Canonical form of a second-order response surface

General statement

Let y = b₀ + x′b + x′Bx, where x is a real column of coded factors, the prime denotes transpose, and B is real, symmetric and invertible. The gradient b + 2Bx vanishes at a single point:

xₛ = −½B⁻¹b,  yₛ = b₀ + ½xₛ′b.  (1)

The value yₛ follows from xₛ′Bxₛ = −½xₛ′b. With u = x − xₛ the linear terms cancel, leaving y = yₛ + u′Bu. By the spectral theorem, B has orthonormal eigenvectors vᵢ with real eigenvalues λᵢ. Putting wᵢ = vᵢ′u gives

y = yₛ + Σ λᵢwᵢ².  (2)

All λᵢ negative: maximum. All positive: minimum. Mixed signs: saddle, which therefore needs at least two factors.

Two-factor model

Let y be the stress, tensile positive, of a model oxide film grown by plasma-enhanced chemical vapour deposition (PECVD). Code the RF power P and temperature T with assumed centres and half-ranges:

x₁ = (P − 400 W)/(200 W),  x₂ = (T − 600 K)/(50 K).

For |x₁|, |x₂| ≤ 1 assume

y = b₀ + b₁x₁ + b₂x₂ + b₁₁x₁² + b₂₂x₂² + b₁₂x₁x₂.  (3)

B has diagonal entries b₁₁, b₂₂ and off-diagonal entries b₁₂/2. Take b₁₂ ≠ 0 and D = 4b₁₁b₂₂ − b₁₂² ≠ 0.

Closed form

Setting both partial derivatives of (3) to zero and substituting back gives

x₁ₛ = (b₁₂b₂ − 2b₂₂b₁)/D,
x₂ₛ = (b₁₂b₁ − 2b₁₁b₂)/D,
yₛ = b₀ + (b₁₂b₁b₂ − b₂₂b₁² − b₁₁b₂²)/D = b₀ + ½(b₁x₁ₛ + b₂x₂ₛ).

This is (1) in components.

Define m = (b₁₁ + b₂₂)/2, d = (b₁₁ − b₂₂)/2 and r = √(d² + b₁₂²/4). Fix θ by cos 2θ = d/r and sin 2θ = b₁₂/(2r). For u = ρ(cos φ, sin φ),

y − yₛ = ρ²[m + r cos 2(φ − θ)] = (m + r)w₁² + (m − r)w₂²,

with w₁ = ρ cos(φ − θ) and w₂ = ρ sin(φ − θ). This is (2), with

λ₁ = m + r,  v₁ = (cos θ, sin θ),
λ₂ = m − r,  v₂ = (−sin θ, cos θ).

Since λ₁λ₂ = D/4, the point is a saddle if and only if b₁₂² > 4b₁₁b₂₂.

Numbers

Assume, in MPa: b₀ = −100, b₁ = −5, b₂ = 10, b₁₁ = 20, b₂₂ = 5, b₁₂ = 40. The model gives

xₛ = (−0.375, 0.500), or P = 325 W and T = 625 K,
yₛ = -96.56 MPa,
λ₁ = 33.86 MPa,  λ₂ = -8.86 MPa,
θ = 34.7° in the coded plane.

This is a saddle inside the window, at compressive stress. Step ρ = 0.4 from it along each eigenvector:

Direction | P (W) | T (K) | y from (3) (MPa) | y from (2) (MPa)
v₁ | 390.8 | 636.4 | -91.14 | -91.14
v₂ | 279.4 | 641.4 | -97.98 | -97.98

Consequences

Varying P alone from the saddle adds b₁₁u₁² to yₛ; varying T alone adds b₂₂u₂². Both scans show a minimum, yet lowering P while raising T along v₂ lowers y. The diagonal entries of B thus do not suffice to classify the point.

The signed coded distance s from the saddle runs from −0.4 to 0.4 in the plot, which shows the stress along four directions with the coefficients of (3) held fixed. The scans of P alone and T alone both curve upward from yₛ = -96.56 MPa, and the scan along v₁ rises more steeply still. Along v₂ the same point is a maximum, and the stress falls to -97.98 MPa at either end.

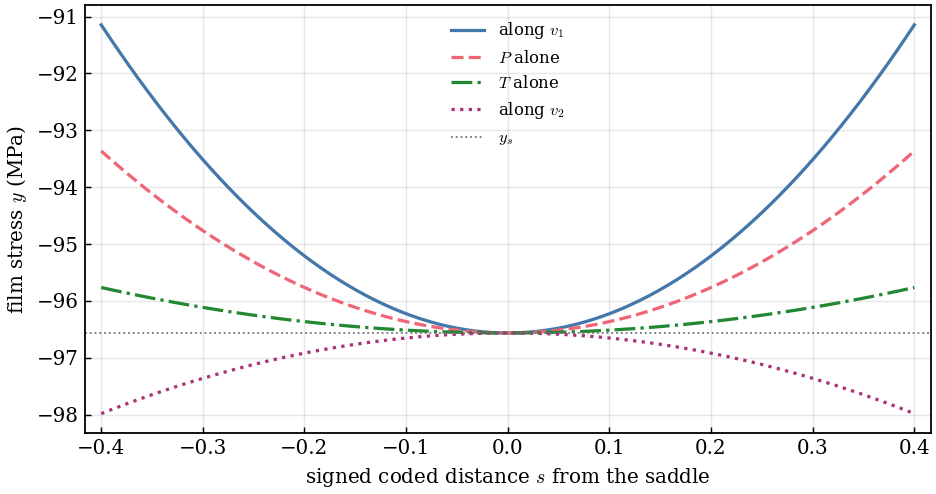

The stress stays at yₛ on the two lines w₂ = ±√(−λ₁/λ₂) w₁ = ±1.95 w₁.

By (2), λ₂ρ² ≤ y − yₛ ≤ λ₁ρ², so setting errors at the saddle act at second order. Any coded error with ρ ≤ 0.4 keeps the stress between the two tabulated values.